Dear colleague,

With exchange included, the static spin susceptibility $\chi(q)$ of the electron gas changes its curvature at $q=0$ while $\chi(0)$ is still finite. I derive this below, including the $q^2$ term of the exchange kernel on which it depends, and then evaluate it at the density of sodium.

## Premises and notation

1. Electrons of mass $m$ and mean density $n$ move in a uniform neutralising background at zero temperature. I use Gaussian units. The interaction is the unscreened $e^2/r$, with Fourier transform $v(p)=4\pi e^2/p^2$.
2. The reference state is uniform and unpolarised. A weak static field $B$ of fixed direction and wave vector $\mathbf q$ couples to the spins with $g=2$; orbital coupling is left out. The label $\uparrow$ means a magnetic moment along the field axis. With $s=n_\uparrow-n_\downarrow$, the magnetisation is $\mu_Bs$ and the Zeeman energy is $-\mu_B\int Bs\,d^3r$.
3. The energy is the Kohn–Sham functional without correlation: the sum of the kinetic energy $T_s$ of the Kohn–Sham determinant, the Hartree energy, the Fock energy $E_x$ of that determinant, and the Zeeman energy.

The Fermi wave number is $k_F=(3\pi^2n)^{1/3}$. With the Bohr radius $a_0=\hbar^2/me^2$, the parameter $r_s$ is defined by $1/n=4\pi(r_sa_0)^3/3$, so that $k_Fa_0=1/\alpha r_s$ with $\alpha=(4/9\pi)^{1/3}$. The density of states per volume at the Fermi level, counting both spins, is $N=mk_F/\pi^2\hbar^2$, and the Pauli susceptibility is $\chi_P=\mu_B^2N$. I shall use the dimensionless quantities

$$L=\frac{\pi e^2N}{k_F^2}=\frac{1}{\pi k_Fa_0}=\frac{\alpha r_s}{\pi},\qquad Q=\frac{q}{2k_F},$$

and take $Q<1$.

## One kernel for spin and density

The Fock energy couples electrons of equal spin, so it is a sum of one functional of $n_\uparrow$ and the same functional of $n_\downarrow$. Setting the two densities equal identifies that functional in terms of $E_x[n]$, the exchange energy of an unpolarised system:

$$E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow].\tag{1}$$

The kinetic energy is also a sum over the two spins and obeys the same relation.

Define the exchange kernel $f_x(q)$ by writing the second-order change of $E_x[n]$ per volume as $\frac12\sum_{\mathbf q}f_x|\delta n_{\mathbf q}|^2$. The corresponding kernel of $T_s$ is $1/\Pi_0(q)$, where $\Pi_0$ is the response of the free gas to a potential energy $U$, with the sign convention $\delta n_{\mathbf q}=-\Pi_0U_{\mathbf q}$. You can verify this by minimising $T_s+\int Un\,d^3r$.

In a general perturbation $2n_\uparrow$ changes by $\delta n+s$ and $2n_\downarrow$ by $\delta n-s$. By (1), each wave vector contributes to the exchange energy per volume

$$\tfrac14f_x\left(|\delta n_{\mathbf q}+s_{\mathbf q}|^2+|\delta n_{\mathbf q}-s_{\mathbf q}|^2\right)=\tfrac12f_x\left(|\delta n_{\mathbf q}|^2+|s_{\mathbf q}|^2\right).$$

The cross terms cancel, and the same $f_x$ multiplies the density wave and the spin wave. The kinetic energy separates in the same way, and the Hartree energy does not contain $s$. The part of the energy per volume that depends on $s$ is therefore

$$\sum_{\mathbf q}\left[\tfrac12\left(\frac1{\Pi_0}+f_x\right)|s_{\mathbf q}|^2-\mu_BB_{\mathbf q}^*s_{\mathbf q}\right].\tag{2}$$

Making it stationary gives, for $\chi=\mu_Bs_{\mathbf q}/B_{\mathbf q}$,

$$\frac{\chi_P}{\chi(q)}=\frac{N}{\Pi_0(q)}+Nf_x(q).\tag{3}$$

## The kernel from first-order perturbation theory

At fixed densities the Kohn–Sham orbitals do not depend on $e^2$, so $E_x$ and $f_x$ are proportional to $e^2$. Expanding (3) as $\chi/\mu_B^2=\Pi_0+\Pi_1+\dots$, with $\Pi_1$ of order $e^2$, thus determines the whole kernel:

$$f_x=-\frac{\Pi_1}{\Pi_0^2}.\tag{4}$$

Because the energy is stationary, its first-order shift in a given field is the Hartree and Fock energy of the free-electron determinant in that field. This holds both for our functional and for Hartree–Fock theory. The two therefore share $\Pi_1$, and I obtain it from the linearised Hartree–Fock equation.

Take $\mathbf q$ along the $z$ axis, let $\nu(\mathbf k)=\theta(k_F-k)$ be the occupation, write $\int_{\mathbf k}$ for $\int d^3k/(2\pi)^3$, and put

$$D_{\mathbf k}=\nu(\mathbf k+\mathbf q/2)-\nu(\mathbf k-\mathbf q/2),\qquad \Delta_{\mathbf k}=\frac{\hbar^2qk_z}{m}.$$

The $\uparrow$ electrons feel the potential $U=-\mu_BB_{\mathbf q}$, and the $\downarrow$ electrons its opposite, so no Hartree potential is induced. Let $\rho_{\mathbf k}$ be the induced element of the $\uparrow$ density matrix between the states $\mathbf k+\mathbf q/2$ and $\mathbf k-\mathbf q/2$. It equals the difference of occupations, times the perturbation, divided by the difference of energies. Exchange adds $-\int_{\mathbf k'}v\rho_{\mathbf k'}$ to the perturbation and $-\int_{\mathbf k'}vD_{\mathbf k'}$ to the energy difference, where $v=v(|\mathbf k-\mathbf k'|)$. Hence

$$\left(\Delta_{\mathbf k}-\int_{\mathbf k'}vD_{\mathbf k'}\right)\rho_{\mathbf k}=D_{\mathbf k}\left(U-\int_{\mathbf k'}v\rho_{\mathbf k'}\right).$$

At zeroth order $\rho_{\mathbf k}=UD_{\mathbf k}/\Delta_{\mathbf k}$. Insert this in the two exchange terms and use $s_{\mathbf q}=2\int_{\mathbf k}\rho_{\mathbf k}=-(\Pi_0+\Pi_1+\dots)U$ to find

$$\Pi_0=-2\int_{\mathbf k}\frac{D_{\mathbf k}}{\Delta_{\mathbf k}},\qquad \Pi_1=-2\int_{\mathbf k}\int_{\mathbf k'}v\,\frac{D_{\mathbf k}}{\Delta_{\mathbf k}}\frac{D_{\mathbf k'}}{\Delta_{\mathbf k'}}\,\frac{k_z'-k_z}{k_z}.\tag{5}$$

The $\mathbf k'$ integral that multiplies $1/k_z$ is proportional to $\int_{\mathbf k'}vD_{\mathbf k'}$, which is odd in $k_z$ and vanishes at $k_z=0$. I may therefore treat the $k_z$ integral as a principal value, marked P, without changing it.

## Reduction to spherical shells

From here on I measure $\mathbf k$ in units of $k_F$ and call its third component $z$. The two occupations in $D_{\mathbf k}$ are the values of $\theta(1-Q^2-k^2+2zu)$ at $u=-Q$ and $u=Q$. Writing their difference as the integral of the derivative with respect to $u$ produces a factor $z$, which cancels that in $\Delta_{\mathbf k}$:

$$\frac{D_{\mathbf k}}{\Delta_{\mathbf k}}=-\frac{2m}{\hbar^2k_F^2}\left\langle\delta\!\left(|\mathbf k-u\hat{\mathbf z}|^2-R^2\right)\right\rangle,\qquad R^2=1-Q^2+u^2.\tag{6}$$

Angle brackets denote the uniform average over $-Q\le u\le Q$. Each delta function is a spherical shell of radius $R$ centred at height $u$. Integrating a function of $z$ over such a shell gives $\pi$ times its integral from $u-R$ to $u+R$.

The shell's total weight is thus $2\pi R$. With $R\simeq1+(u^2-Q^2)/2$ and $\langle u^2\rangle=Q^2/3$, the first integral in (5) becomes

$$\frac{\Pi_0}{N}=\langle R\rangle=1-\frac{Q^2}{3}+O(Q^4).\tag{7}$$

For $\Pi_1$ we need a second shell, with centre $u'$ and radius $R'$, on which $\mathbf k'$ lies. Let $\mathbf p=\mathbf k-u'\hat{\mathbf z}$ be the position of $\mathbf k$ relative to that centre. By symmetry the integral of $(\mathbf k'-\mathbf k)/|\mathbf k-\mathbf k'|^2$ over the second shell is directed along $\mathbf p$. With $\mu$ the cosine of the polar angle measured from $\mathbf p$, it equals

$$-\pi R'\,\frac{\mathbf p}{p}\int_{-1}^{1}\frac{(p-R'\mu)\,d\mu}{p^2+R'^2-2pR'\mu}=-\frac{\pi R'\mathbf p}{p^2}\left[1+\frac{p^2-R'^2}{2pR'}\ln\left|\frac{p+R'}{p-R'}\right|\right].$$

In terms of $t=p^2/R'^2-1$, the right side is $-\pi\mathbf p\,h(t)/R'$, where

$$h(t)=\frac1{1+t}+\frac{t}{2(1+t)^{3/2}}\ln\frac{\left(1+\sqrt{1+t}\right)^2}{|t|}.\tag{8}$$

For $\mathbf k$ on the first shell, $k^2=1-Q^2+2zu$. It follows that $p^2-R'^2=2zd$ with $d=u-u'$, so $t$ is linear in $z$. The third component of $\mathbf p$ is $z-u'$. Dividing by $z$, as (5) requires, and integrating over the first shell gives $-2\pi^2w$, with

$$w(u,u')=\frac1{2R'}\,\mathrm P\!\int_{u-R}^{u+R}dz\left(1-\frac{u'}{z}\right)h\!\left(\frac{2zd}{R'^2}\right).\tag{9}$$

Collecting the prefactors, and averaging now over both $u$ and $u'$, we have

$$\Pi_1=-2\,\frac{k_F^6}{(2\pi)^6}\,\frac{4\pi e^2}{k_F^2}\left(\frac{2m}{\hbar^2k_F^2}\right)^2\left(-2\pi^2\right)\langle w\rangle=NL\langle w\rangle.\tag{10}$$

## Expansion at small wave number

The quantities $u$, $u'$, $d$ and $t$ are all of order $Q$. With $\ell=\ln(4/|t|)$, the logarithm in (8) is $\ell+t/2+O(t^2)$, and so

$$h(t)=1-t+\tfrac54t^2+\tfrac12t\ell-\tfrac34t^2\ell+O(t^3\ell).$$

To the order needed, $\ell=\Lambda-\ln|z|$ with $\Lambda=\ln(2/|d|)$. I insert the five terms in (9) in turn.

The constant term gives $R/R'-(u'/2R')\ln[(R+u)/(R-u)]$, which I expand to second order.

In the two terms with one power of $t$, the factor $z$ cancels the pole. They carry one factor $d$ already, so their integrals are needed to first order:

$$\int_{u-R}^{u+R}(z-u')\,dz\simeq2d,\qquad\int_{u-R}^{u+R}(z-u')(\Lambda-\ln|z|)\,dz\simeq2d\Lambda-2u'.$$

In the two terms with $t^2$, the factor $d^2$ allows us to drop $u'/z$ and set the limits to $\pm1$:

$$\int_{-1}^1z^2\,dz=\tfrac23,\qquad\int_{-1}^1z^2(\Lambda-\ln|z|)\,dz=\tfrac23\Lambda+\tfrac29.$$

The contributions through second order are then as follows.

| Term of $h$ | Contribution to $w$ |
|---|---|
| $1$ | $1+\frac12(u^2-u'^2)-uu'$ |
| $-t$ | $-2d^2$ |
| $\frac54t^2$ | $\frac53d^2$ |
| $\frac12t\ell$ | $d^2\Lambda-du'$ |
| $-\frac34t^2\ell$ | $-d^2\Lambda-\frac13d^2$ |

The logarithms cancel in the sum. The omitted terms are at most of order $Q^3|\ln Q|$, which is $o(Q^2)$, meaning that they vanish faster than $Q^2$. Substituting $d=u-u'$, and then using $\langle uu'\rangle=0$, leaves

$$w=1-\tfrac16(u^2+u'^2)-\tfrac23uu'+o(Q^2),\qquad\langle w\rangle=1-\frac{Q^2}{9}+o(Q^2).\tag{11}$$

By (4), (7) and (10), $Nf_x=-L\langle w\rangle/\langle R\rangle^2$. The coefficient of $Q^2$ in the ratio $\langle w\rangle/\langle R\rangle^2$ is $-\frac19+\frac23=\frac59$. The kernel common to the spin and density channels is therefore

$$f_x(q)=-\frac{\pi e^2}{k_F^2}\left[1+\frac{5q^2}{36k_F^2}+o(Q^2)\right].\tag{12}$$

## The susceptibility and its consequences

Equation (3) now reads $\chi_P/\chi=1/\langle R\rangle-L\langle w\rangle/\langle R\rangle^2$. The kinetic term is $1+q^2/12k_F^2$ at this order, and adding the exchange term gives the result:

$$\boxed{\frac{\chi_P}{\chi(q)}=1-L+\frac{q^2}{12k_F^2}\left(1-\frac{5L}{3}\right)+o(Q^2)}\tag{13}$$

It holds under premises 1–3, in linear response, for $q\ll k_F$.

The uniform susceptibility $\chi(0)=\chi_P/(1-L)$ diverges at $L=1$, that is at $r_s=\pi/\alpha$, which is 6.03. The $q^2$ term changes sign earlier, at $L=3/5$, that is at $r_s=3\pi/5\alpha$, which is 3.62. For $L<3/5$ the point $q=0$ is a local maximum of $\chi$. For $3/5<L<1$ it is a local minimum: a long spin wave responds more strongly than a uniform polarisation, so the maximum of $\chi$ cannot be at $q=0$. These are statements about the neighbourhood of $q=0$; equation (13) neither locates a maximum at finite $q$ nor excludes one for $L<3/5$.

By (2), the unpolarised state is unstable against a spin wave of wave number $q$ when $\chi_P/\chi(q)$ is negative. At fixed $Q$ this quantity decreases linearly with $L$ and passes through zero at

$$L_c(q)=\frac{\langle R\rangle}{\langle w\rangle}=1-\frac{q^2}{18k_F^2}+o(Q^2).\tag{14}$$

Since $L_c<1$ at small nonzero $q$, the model becomes unstable against a spin-density wave, as its density is lowered, before the uniform susceptibility diverges.

## The gas at the density of sodium

I take $r_s$ = 3.93 as the given density parameter for sodium and assume premises 1–3 with the free-electron mass, so the numbers that follow belong to this model. The Fermi wave number is 0.923 Å⁻¹ and $L$ = 0.652, which lies between $3/5$ and $1$. The uniform susceptibility is enhanced over the Pauli value by the factor 2.87.

In (13), the kinetic energy contributes 0.0833 to the coefficient of $q^2/k_F^2$, and exchange subtracts $5L/36$ = 0.0905. Exchange is the larger, and the net coefficient is −0.00720. Inverting (13) gives

$$\frac{\chi(q)}{\chi(0)}=1+C\,\frac{q^2}{k_F^2}+o(Q^2),\qquad C=\frac{5L/3-1}{12(1-L)},$$

with $C$ = 0.0207. If you apply a field with $q/k_F$ = 0.2, that is $q$ = 0.185 Å⁻¹, the $q^2$ term lowers the susceptibility of the free gas by 0.33 % from its uniform value. In the gas with exchange at the same density, it raises the susceptibility by 0.083 % above its uniform value.

The susceptibility bends downward from $q=0$ in the free gas and at $r_s=3$, is flat to this order at $r_s$ = 3.62, where $L=3/5$, and bends upward at the density of sodium and more steeply at $r_s$ = 4.5. Each curve is the relative change $Cq^2/k_F^2$ at a fixed density, with $L=0$ for the free gas; terms beyond $q^2$ are left out.

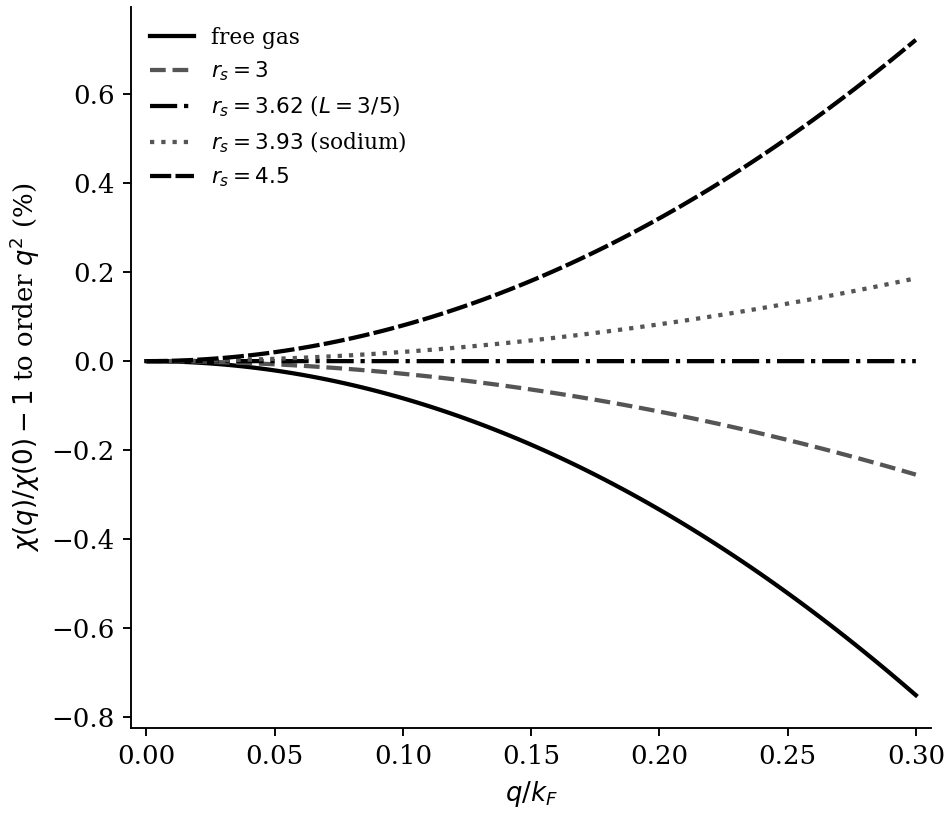

